# Local potential approximation with the optimised regulator

**Problem.** For the $O(N)$ model, (a) derive the flow of the effective potential with the optimised regulator; (b) relate the correlation-length exponent $\nu$ to the linearised flow; (c) find $\nu$ to first order in $\epsilon=4-d$; (d) find $\nu$ at infinite $N$; (e) map the flow onto the local potential form of the Polchinski equation; (f) evaluate $\nu$ for $N=1$, $d=3$.

## Premises and conventions

1. A real $N$-component field in $d$ dimensions, $2<d<4$, has the weight $e^{-S}$, with an $O(N)$-invariant action $S$ in which $k_BT$ is absorbed. We write $\rho=\varphi^2/2$ and $\int_q=\int d^dq/(2\pi)^d$. The flow starts at the scale $k=\Lambda$, and $t=\ln(k/\Lambda)$, so long distances correspond to $t\to-\infty$.

2. The regulator is
$$R_k(q)=(k^2-q^2)\,\theta(k^2-q^2),$$
with $\theta$ the step function. It vanishes at $k=0$. For any regulator with $R_k(0)=k^2$, the minimum over $q$ of $q^2+R_k(q)$ cannot exceed its value $k^2$ at $q=0$. This regulator attains the bound, and in that sense it is optimised.

3. In the local potential approximation (LPA) the effective average action is given the form
$$\Gamma_k[\varphi]=\int d^dx\left[\tfrac12(\partial\varphi)^2+U_k(\rho)\right],$$
and its flow is evaluated on uniform fields. The gradient term keeps the coefficient 1, so the anomalous dimension is zero by assumption.

4. The potential is smooth, and the regulated inverse propagators are positive: $k^2+U'+2\rho U''>0$ and, for $N>1$, $k^2+U'>0$. A prime on a potential is a derivative with respect to its argument, here $\rho$.

5. The initial potential depends smoothly on the temperature $T$. At $T=T_c$ the flow runs into a fixed point with a single relevant perturbation, whose amplitude $\tau$ is proportional to $T-T_c$ near $T_c$.

## (a) The flow of the potential

**Step 1: the flow of the effective average action.** Let a dot denote integration over space and summation over components, and define
$$e^{W_k[J]}=\int\mathcal D\sigma\,\exp\left(-S[\sigma]-\tfrac12\sigma\cdot R_k\sigma+J\cdot\sigma\right).$$
The mean field is $\varphi=\delta W_k/\delta J$, and the second derivative $W_k^{(2)}$ is the connected correlation function, so $\langle\sigma\sigma\rangle=W_k^{(2)}+\varphi\varphi$. Differentiation at fixed $J$ gives
$$\partial_tW_k=-\tfrac12\langle\sigma\cdot\partial_tR_k\,\sigma\rangle=-\tfrac12\mathrm{Tr}\left[\partial_tR_k\,W_k^{(2)}\right]-\tfrac12\varphi\cdot\partial_tR_k\,\varphi .$$

The effective average action is the modified Legendre transform
$$\Gamma_k[\varphi]=J\cdot\varphi-W_k[J]-\tfrac12\varphi\cdot R_k\varphi .$$
When it is differentiated at fixed $\varphi$, the terms containing $\partial_tJ$ cancel because $\varphi=\delta W_k/\delta J$, and the two terms quadratic in $\varphi$ cancel each other. Further, $\delta\Gamma_k/\delta\varphi=J-R_k\varphi$, so $\Gamma_k^{(2)}+R_k=\delta J/\delta\varphi$ is the inverse of $W_k^{(2)}$. This yields the Wetterich equation,
$$\partial_t\Gamma_k=\tfrac12\mathrm{Tr}\left[\partial_tR_k\left(\Gamma_k^{(2)}+R_k\right)^{-1}\right].\tag{1}$$

**Step 2: uniform fields.** By premise 3, the second derivative at a uniform field is diagonal in momentum:
$$\Gamma^{(2)}_{ab}(q)=(q^2+U')\,\delta_{ab}+U''\varphi_a\varphi_b .$$
Along $\varphi$ its eigenvalue is $q^2+U'+2\rho U''$. In the $N-1$ directions perpendicular to $\varphi$ it is $q^2+U'$. Both sides of (1) are proportional to the volume, and dividing by it leaves
$$\partial_tU=\frac12\int_q\partial_tR_k\left[\frac1{q^2+R_k+U'+2\rho U''}+\frac{N-1}{q^2+R_k+U'}\right].\tag{2}$$

**Step 3: the momentum integral.** The scale derivative of the regulator is
$$\partial_tR_k=2k^2\theta(k^2-q^2)+2k^2(k^2-q^2)\,\delta(k^2-q^2).$$
The second term is zero, since $x\,\delta(x)=0$ and the factor multiplying it in (2) is continuous. The first restricts the integral to $|q|<k$, where $q^2+R_k=k^2$. The integrand is therefore constant on a ball.

The unit sphere has the area $2\pi^{d/2}/\Gamma(d/2)$, with $\Gamma$ here the gamma function. For a function of $|q|$ this gives
$$\int_q=4v_d\int_0^\infty q^{d-1}dq,\qquad \frac1{v_d}=2^{d+1}\pi^{d/2}\,\Gamma(d/2).$$
The ball contributes $4v_dk^d/d$, and the factor $\tfrac12$ in (2) cancels the 2 in $\partial_tR_k$. Hence
$$\boxed{\,k\frac{\partial U}{\partial k}=\frac{4v_d}{d}\,k^{d+2}\left[\frac1{k^2+U'+2\rho U''}+\frac{N-1}{k^2+U'}\right]}\tag{3}$$
We abbreviate $c_d=4v_d/d$. In three dimensions $c_3=1/(6\pi^2)$.

## (b) Scaling form and the exponent ν

**Step 4: dimensionless variables.** Put
$$\rho=c_dk^{d-2}r,\qquad U=c_dk^d\,u(r,t).$$
Then $U'=k^2u'$ and $\rho U''=k^2ru''$. At fixed $\rho$ we have $\partial_tr=-(d-2)r$, so the left side of (3) is $c_dk^d\,[\partial_tu+du-(d-2)ru']$. The common factor $c_dk^d$ cancels:
$$\partial_tu=-du+(d-2)ru'+\frac1{1+u'+2ru''}+\frac{N-1}{1+u'}.\tag{4}$$

**Step 5: linearisation.** Expand $u=\sum_nu_nr^n$ and write (4) as $\partial_tu_n=\beta_n$. The constant $u_0$ does not enter any $\beta_n$ with $n\ge1$ and is left out of the count of perturbations. At a fixed point $u_*$ the stability matrix is
$$B_{nj}=\frac{\partial\beta_n}{\partial u_j},\qquad n,j\ge1 .$$
An eigenvector with eigenvalue $\lambda$ evolves as $e^{\lambda t}$. It grows towards long distances, and is called relevant, if $\lambda<0$. Write $\lambda=-y$ for the relevant eigenvalue of premise 5 and $f(r)$ for its eigenfunction. Once the other perturbations have decayed,
$$u=u_*+\tau e^{-yt}f(r).$$

**Step 6: the correlation length.** Equation (4) does not contain $t$ explicitly. For small $\tau$ of one sign, a change of $\tau$ therefore shifts the departing trajectory in $t$ and leaves its shape unchanged. The trajectory depends on $k$ and $\tau$ through the combination
$$|\tau|e^{-yt}=(k_\tau/k)^y,\qquad k_\tau=\Lambda|\tau|^{1/y}.$$
Thus $U_k'(0)$ equals $k^2$ times a function of $k_\tau/k$. In the symmetric phase it has a finite positive limit as $k\to0$, and a limit independent of $k$ must be proportional to $k_\tau^2$.

At $k=0$ the propagator in this phase is $1/[q^2+U_0'(0)]$. Its pole gives the correlation length, $\xi^{-2}=U_0'(0)$, and its value at $q=0$ gives the susceptibility, $\chi=\xi^2$. With the definitions $\xi\propto|\tau|^{-\nu}$ and $\chi\propto|\tau|^{-\gamma}$,
$$\nu=\frac1y,\qquad\gamma=2\nu.\tag{5}$$

## (c) First order in ε = 4 − d

**Step 7: the couplings.** With $s=1+u_1$, the two denominators in (4) are
$$s+6u_2r+15u_3r^2+\dots\qquad\text{and}\qquad s+2u_2r+3u_3r^2+\dots$$
Expanding their reciprocals and collecting the powers $r$ and $r^2$ gives
$$\beta_1=-2u_1-\frac{2(N+2)u_2}{s^2},\tag{6}$$
$$\beta_2=-\epsilon u_2+\frac{4(N+8)u_2^2}{s^3}-\frac{3(N+4)u_3}{s^2}.\tag{7}$$
The coefficients arise as $6+2(N-1)$, $36+4(N-1)$ and $15+3(N-1)$.

**Step 8: the fixed point.** Seek a solution with $u_1$ and $u_2$ of order $\epsilon$, and $u_n$ of order $\epsilon^n$ for $n\ge3$. This ordering is consistent. With it, the coefficient of $r^n$ in each reciprocal is of order $\epsilon^n$. In $\beta_n$ that coefficient is balanced by $[n(d-2)-d]\,u_n$, whose prefactor tends to $2n-4$ and is nonzero for $n\ge3$.

The $u_3$ term in (7) is then of third order. Besides the Gaussian solution $u_1=u_2=0$, equations (6) and (7) have the Wilson–Fisher solution
$$u_2^*=\frac{\epsilon}{4(N+8)}+O(\epsilon^2),\qquad u_1^*=-\frac{(N+2)\,\epsilon}{4(N+8)}+O(\epsilon^2).$$

**Step 9: the eigenvalues.** A change of $u_j$ changes each denominator by a term proportional to $r^{j-1}$. The contribution of the reciprocals to $B_{nj}$ is therefore proportional to the coefficient of $r^{n-j+1}$ in their squares, which is of order $\epsilon^{n-j+1}$. Every entry below the diagonal, $n>j$, is thus of order $\epsilon^2$ or higher.

To first order the matrix, cut off at any finite size, is triangular. Its diagonal entries at $\epsilon=0$ are the distinct numbers $2n-4$, so the entries below the diagonal shift the eigenvalues at second order or beyond. From (6) and (7),
$$\lambda_1=-2+4(N+2)u_2^*=-2+\frac{N+2}{N+8}\,\epsilon,\qquad\lambda_2=-\epsilon+8(N+8)u_2^*=\epsilon,$$
up to terms of order $\epsilon^2$, while $\lambda_n=2n-4+O(\epsilon)$ for $n\ge3$. For small positive $\epsilon$ there is one negative eigenvalue, as premise 5 requires. With $y=-\lambda_1$, equation (5) gives
$$\boxed{\,\nu=\frac12+\frac{N+2}{4(N+8)}\,\epsilon+O(\epsilon^2)}\tag{8}$$

## (d) Infinite N

**Step 10: the limit.** Put $r=N\bar r$ and $u=N\bar u$, which leaves $u'$ and $ru''$ unchanged. After division of (4) by $N$, the longitudinal term carries the factor $1/N$ and the transverse term the factor $(N-1)/N$. For $N\to\infty$ at fixed $\bar r$ and $\bar u$,
$$\partial_t\bar u=-d\bar u+(d-2)\bar r\bar u'+\frac1{1+\bar u'} .$$
Differentiating with respect to $\bar r$ and writing $w=\bar u'$, we get
$$\partial_tw=-2w+\left[(d-2)\bar r-\frac1{(1+w)^2}\right]w'.$$

**Step 11: exchange of variables.** Near the minimum of the potential, where $w=0$, suppose $w'>0$ and regard $\bar r$ as a function of $w$ and $t$. Then $\partial_w\bar r=1/w'$ and $\partial_t\bar r|_w=-\partial_tw/w'$, and the equation becomes linear:
$$\partial_t\bar r=2w\,\partial_w\bar r-(d-2)\bar r+\frac1{(1+w)^2}.\tag{9}$$
Insert $\bar r=\sum_{n\ge0}a_n(t)w^n$ and $(1+w)^{-2}=\sum_n(-1)^n(n+1)w^n$. The coefficients decouple:
$$\partial_ta_n=(2n+2-d)\,a_n+(-1)^n(n+1).$$

**Step 12: fixed point and spectrum.** The fixed point is
$$a_n^*=\frac{(-1)^n(n+1)}{d-2-2n}.$$
For $2<d<4$ no denominator vanishes, and the series converges for $|w|<1$. The minimum lies at $a_0^*=1/(d-2)>0$, and $a_1^*=2/(4-d)>0$ confirms the supposition $w'>0$.

A deviation $a_n-a_n^*$ evolves as $e^{(2n+2-d)t}$. The perturbations in the two descriptions are related by $\delta\bar r=-\delta w/w_*'$, a linear and invertible relation, so they have the same eigenvalues. The eigenvalue for $n=0$ is $2-d<0$, and those for $n\ge1$ are at least $4-d>0$. Hence $y=d-2$ and
$$\boxed{\,\nu=\frac1{d-2}\qquad(N\to\infty)}\tag{10}$$
At $d=4-\epsilon$ this is $\tfrac12+\tfrac14\epsilon+O(\epsilon^2)$, which agrees with the limit $N\to\infty$ of (8).

## (e) The map onto the Polchinski equation

**Step 13: the Polchinski LPA.** Let $S_{\rm int}$ be the action without its gradient term. Define $e^{-\mathcal V_k[\Psi]}$ as the average of $e^{-S_{\rm int}[\Psi+\sigma]}$ over a Gaussian field $\sigma$ of covariance $C_k(q)=1/(q^2+R_k)$. A Gaussian average obeys a diffusion equation in its covariance,
$$\partial_te^{-\mathcal V_k}=\tfrac12\,\frac{\delta}{\delta\Psi}\cdot\partial_tC_k\,\frac{\delta}{\delta\Psi}\,e^{-\mathcal V_k}.$$
Carrying out the derivatives gives the Polchinski equation,
$$\partial_t\mathcal V_k=\tfrac12\mathrm{Tr}\left[\partial_tC_k\,\mathcal V_k^{(2)}\right]-\tfrac12\mathcal V_k^{(1)}\cdot\partial_tC_k\,\mathcal V_k^{(1)}.$$

Its local potential approximation consists in setting $\mathcal V_k=\int d^dx\,V(\Psi)$ and taking $\Psi$ uniform. The first term then contains $\int_q\partial_tC_k$, and the second contains $\partial_tC_k$ at $q=0$. By premise 2, $\partial_tC_k=-2k^{-2}\theta(k^2-q^2)$. With $\nabla$ the gradient in field space,
$$\partial_tV=-c_dk^{d-2}\,\nabla^2V+k^{-2}|\nabla V|^2 .$$
The rescaling $V=c_dk^dv$, $\Psi=(c_dk^{d-2})^{1/2}\psi$ turns this into
$$\partial_tv=-dv+\frac{d-2}2\,\psi\cdot\nabla v+|\nabla v|^2-\nabla^2v.\tag{11}$$

**Step 14: the Legendre transform.** Let $\phi$ be the dimensionless field, with $r=\phi^2/2$. The denominators in (4) are the eigenvalues of the $N\times N$ matrix $1+\nabla\nabla u$, so (4) reads
$$\partial_tu=-du+\frac{d-2}2\,\phi\cdot\nabla u+\mathrm{tr}\,(1+\nabla\nabla u)^{-1}.\tag{12}$$
By premise 4 this matrix is positive, so $\phi^2/2+u$ is strictly convex. Denote its Legendre transform by $\psi^2/2-\tilde v(\psi)$. Equivalently,
$$\psi=\phi+\nabla u(\phi),\qquad\tilde v(\psi)=u(\phi)+\tfrac12|\psi-\phi|^2.\tag{13}$$
Convexity makes the map from $\phi$ to $\psi$ one-to-one onto its image.

The right side of the second relation in (13) is stationary with respect to $\phi$ at fixed $\psi$. The dependence of $\phi$ on $\psi$ and $t$ therefore drops out of first derivatives:
$$\nabla\tilde v=\psi-\phi=\nabla u,\qquad\partial_t\tilde v|_\psi=\partial_tu|_\phi .$$
The Jacobian matrices of $\psi=\phi+\nabla u$ and $\phi=\psi-\nabla\tilde v$ are inverse to each other, so
$$(1+\nabla\nabla u)^{-1}=1-\nabla\nabla\tilde v .$$

**Step 15: substitution.** Insert these relations and $u=\tilde v-\tfrac12|\nabla\tilde v|^2$ into (12):
$$\partial_t\tilde v=-d\tilde v+\frac d2|\nabla\tilde v|^2+\frac{d-2}2(\psi-\nabla\tilde v)\cdot\nabla\tilde v+N-\nabla^2\tilde v .$$
The coefficient of $|\nabla\tilde v|^2$ is $d/2-(d-2)/2=1$. The shift $\tilde v=v+N/d$ removes the constant $N$, and what remains is (11).

The transform (13) therefore carries solutions of the optimised flow into solutions of the Polchinski LPA, and fixed points into fixed points. The same stationarity gives $\delta v(\psi)=\delta u(\phi)$ for small perturbations. Corresponding fixed points thus have the same eigenvalues and the same $\nu$.

## (f) Numerical illustration: N = 1, d = 3

Take a model of a liquid–vapour critical point in which one scalar field stands for the deviation of the density from its critical value. The model is assumed to satisfy premises 1 to 5, including the symmetry $\varphi\to-\varphi$. The numbers below belong to this model in the LPA.

**Step 16: the fixed point as a power series.** Put $D=1+u'+2ru''$ and $G=1/D$. At a fixed point, (4) becomes
$$G=3u-ru'.$$
Write $m=u_1$, $s=1+m$ and $z=sr$, and expand
$$D=s\sum_{n\ge0}p_nz^n,\qquad G=\frac1s\sum_{n\ge0}g_nz^n,\qquad p_0=g_0=1 .$$
The definition of $D$ gives $n(2n-1)u_n=s^np_{n-1}$ for $n\ge2$. The fixed-point equation gives $s^{n-1}g_n=(3-n)u_n$. Together with $DG=1$, these yield
$$g_1=2m,\qquad g_n=\frac{(3-n)\,s\,p_{n-1}}{n(2n-1)}\quad(n\ge2),\qquad p_n=-\sum_{j=1}^ng_jp_{n-j}.\tag{14}$$
Each $p_n$ is thus a polynomial in $m$. We truncate the potential at the power $r^M$. The condition $u_{M+1}=0$ is then the equation $p_M(m)=0$, which determines $m$.

**Step 17: the stability matrix.** Linearising (4) gives
$$\partial_t\,\delta u=-3\,\delta u+r\,\delta u'-G^2\,(\delta u'+2r\,\delta u'').$$
Expand $\delta u=\sum_jb_jz^j$, with $s$ held at its fixed-point value. This rescales the couplings and leaves the eigenvalues unchanged. Then $\delta u'+2r\,\delta u''=s\sum_jj(2j-1)b_jz^{j-1}$, and
$$B_{nj}=(n-3)\,\delta_{nj}-\frac{j(2j-1)}{s}\,h_{n-j+1},\qquad h_l=\sum_{i=0}^lg_ig_{l-i},\tag{15}$$
for $n,j=1,\dots,M$, with $h_l=0$ for $l<0$. We identify $-y$ with the eigenvalue nearest to $-5/3$, the first-order value of $\lambda_1$ in step 9 at $N=1$, $\epsilon=1$.

**Step 18: the order M = 2.** The recursion (14) gives $p_1=-2m$ and $p_2=m(1+13m)/3$. The non-Gaussian root is $m=-1/13$, for which $s=12/13$, $h_1=-4/13$ and $h_2=12/169$. Then
$$B=\begin{pmatrix}-5/3&-13/2\\-1/13&1\end{pmatrix},\qquad\lambda=-\frac13\pm\sqrt{\frac{41}{18}} .$$
One eigenvalue is negative, and it gives $y=1.8426$.

**Step 19: higher orders.** For $M=6,8,10,12$ we take the root of $p_M$ found between $m=-0.2$ and $m=-0.18$. There $u_1<0$ and $u_2=-ms^2/3>0$, the signs of the Wilson–Fisher solution of step 8. Equations (14), (15) and (5) give the following values.

| $M$ | $m$ | $y$ | $\nu=1/y$ |
|---|---|---|---|
| 2 | -0.07692 | 1.8426 | 0.5427 |
| 6 | -0.18932 | 1.5270 | 0.6549 |
| 8 | -0.18563 | 1.5405 | 0.6491 |
| 10 | -0.18593 | 1.5404 | 0.6492 |
| 12 | -0.18617 | 1.5390 | 0.6498 |

The last two values of $\nu$ differ by 0.0006. At order $M=12$ the exponents of the model are
$$\nu=0.650,\qquad\gamma=2\nu=1.30.$$
By (5), reducing $T-T_c$ by a factor of 100 within the scaling region of the symmetric phase multiplies the correlation length of the model by 19.9 and its susceptibility by 397.

The first-order result (8), drawn against $d$ for $N=1$ and $N\to\infty$, falls short of the LPA value of $\nu$ in three dimensions in both cases. At infinite $N$ its line is tangent to the curve $1/(d-2)$ at $d=4$, but reaches only $3/4$ at $d=3$, where (10) gives 1. For $N=1$ it gives 0.583 at $d=3$, below the point at 0.650 obtained at order $M=12$.

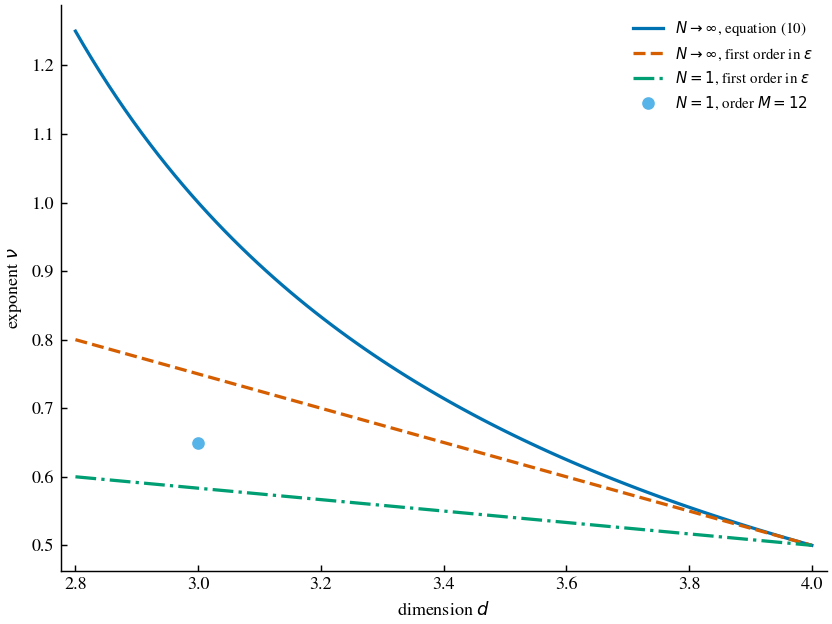

